Energy of a trapped Li-6 gas from its size and its contact

Problem

I treat a two-component Li-6 gas near its broad Feshbach resonance as a zero-range model: the scattering length a between opposite spins is the one interaction parameter, and atoms of equal spin do not interact. The trap is isotropic and harmonic. The gas is in an energy eigenstate or in a stationary mixture of eigenstates. The readings below are made up for this model gas.

- atomic mass: m = 6.015 amu
- total atom number: N = 10⁵
- trap frequency: ω/2π = 100 Hz
- scattering length: a = +1.5 µm
- root-mean-square distance of an atom from the trap centre: r_rms = 24 µm
- momentum distribution of one spin component at k = 15 µm⁻¹: n_σ(k) = 16.8 µm³

I normalise by ∫d³k/(2π)³ n_σ(k) = N_σ and take this k to lie in the tail n_σ(k) = C/k⁴, which defines the contact C. Wanted: the total energy E, the error made by using the unitary relation E = 2⟨V⟩, and the energy left just after the trap is suddenly switched off.

Solution

Step 1: the contact in the wavefunction.

Let Ψ be a normalised eigenstate. When atoms i and j of opposite spin approach, with separation r and midpoint R, the zero-range condition is

Ψ → A_ij (1/r − 1/a),

where A_ij depends on R and on the other atoms. I write S = Σ ∫|A_ij|², summed over opposite-spin pairs and integrated over R and the other positions.

The Fourier transform of 1/r is 4π/k², so each pair adds 16π² ∫|A_ij|²/k⁴ to the tail of n_σ. Cross terms between different partners carry rapidly varying phases and drop out of the leading tail. Hence

C = 16π² S.

Step 2: how E depends on a.

I take a second eigenstate Ψ′ with a′ and E′, on the same continuous branch. Away from coincident atoms both obey the same Schrödinger equation. The relative kinetic operator of a pair is −(ħ²/m)∇_r², since the reduced mass is m/2. Green's theorem outside a small sphere around r = 0 leaves a surface term, with the outward normal pointing towards r = 0:

(E′ − E)⟨Ψ|Ψ′⟩ = (ħ²/m) Σ ∫ 4πr² (Ψ* ∂Ψ′/∂r − Ψ′ ∂Ψ*/∂r).

Inserting the short-distance forms gives

(E′ − E)⟨Ψ|Ψ′⟩ = (4πħ²/m)(1/a − 1/a′) Σ ∫ A*_ij A′_ij.

As a′ → a the overlap tends to 1, and

dE/d(−1/a) = 4πħ²S/m = ħ²C/(4πm).

Step 3: scaling.

The model has two lengths, a and ℓ = √(ħ/(mω)). At fixed atom numbers each energy branch therefore has the form E = ħω f(ℓ/a). Since ℓ ∝ ω^(−1/2),

ω ∂E/∂ω = E − (1/2)(1/a) ∂E/∂(1/a).

The short-distance condition does not contain ω, and V ∝ ω², so the Hellmann-Feynman theorem gives ω ∂E/∂ω = 2⟨V⟩. With ∂E/∂(1/a) = −ħ²C/(4πm) from step 2,

E = 2⟨V⟩ − ħ²C/(8πma).

The relation is linear in E, ⟨V⟩ and C, so it also holds for their averages in a stationary mixture. At unitarity 1/a = 0, and it becomes E = 2⟨V⟩.

Step 3 is illustrated here by the smallest case, two atoms of opposite spin in their lowest state in the trap: E and 2⟨V⟩ are plotted in units of ħω against ℓ/a. The curves cross at unitarity; E lies below 2⟨V⟩ for a > 0 and above it for a < 0, and the gap between them is the contact term.

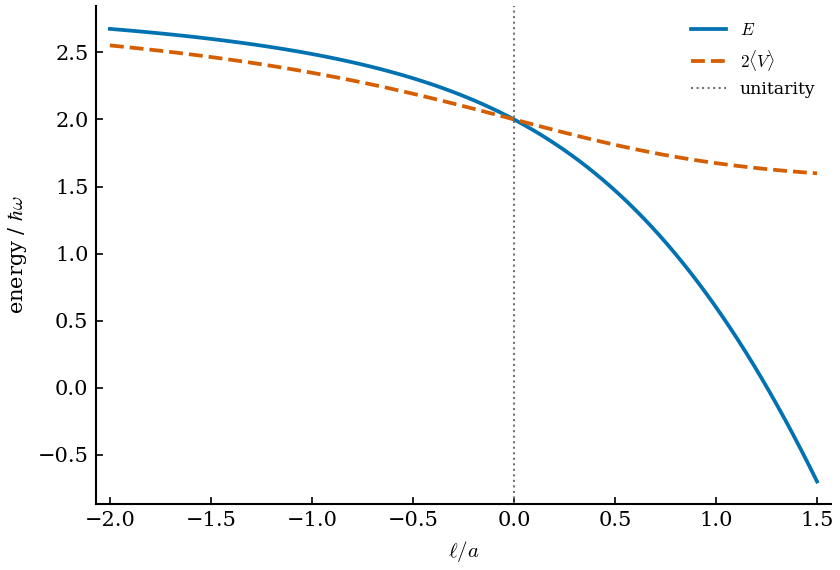

Step 4: numbers.

The contact is

C = k⁴ n_σ(k) = (15 µm⁻¹)⁴ × 16.8 µm³ = 8.50 × 10¹¹ m⁻¹.

With ω = 628 s⁻¹, the trap energy is

⟨V⟩ = N m ω² r_rms²/2 = 1.14 × 10⁻²⁵ J.

The contact term has the unit (J s)² m⁻¹/(kg m) = J:

ħ²C/(8πma) = 2.51 × 10⁻²⁶ J.

Therefore

E = 2 × 1.14 × 10⁻²⁵ J − 2.51 × 10⁻²⁶ J = 2.02 × 10⁻²⁵ J.

Per atom this is E/N = 2.02 × 10⁻³⁰ J, or 30.5 ħω.

Using E = 2⟨V⟩ here would overstate the energy by 12.4 percent. The sign follows from a > 0 and C > 0: the contact term lowers E below 2⟨V⟩.

A sudden switch-off leaves the state unchanged and removes V from the Hamiltonian. At unchanged a, the energy left is

E − ⟨V⟩ = ⟨V⟩ − ħ²C/(8πma) = 8.84 × 10⁻²⁶ J.

Results: E = 2.02 × 10⁻²⁵ J, an overestimate of 12.4 percent from the unitary relation, and a release energy of 8.84 × 10⁻²⁶ J.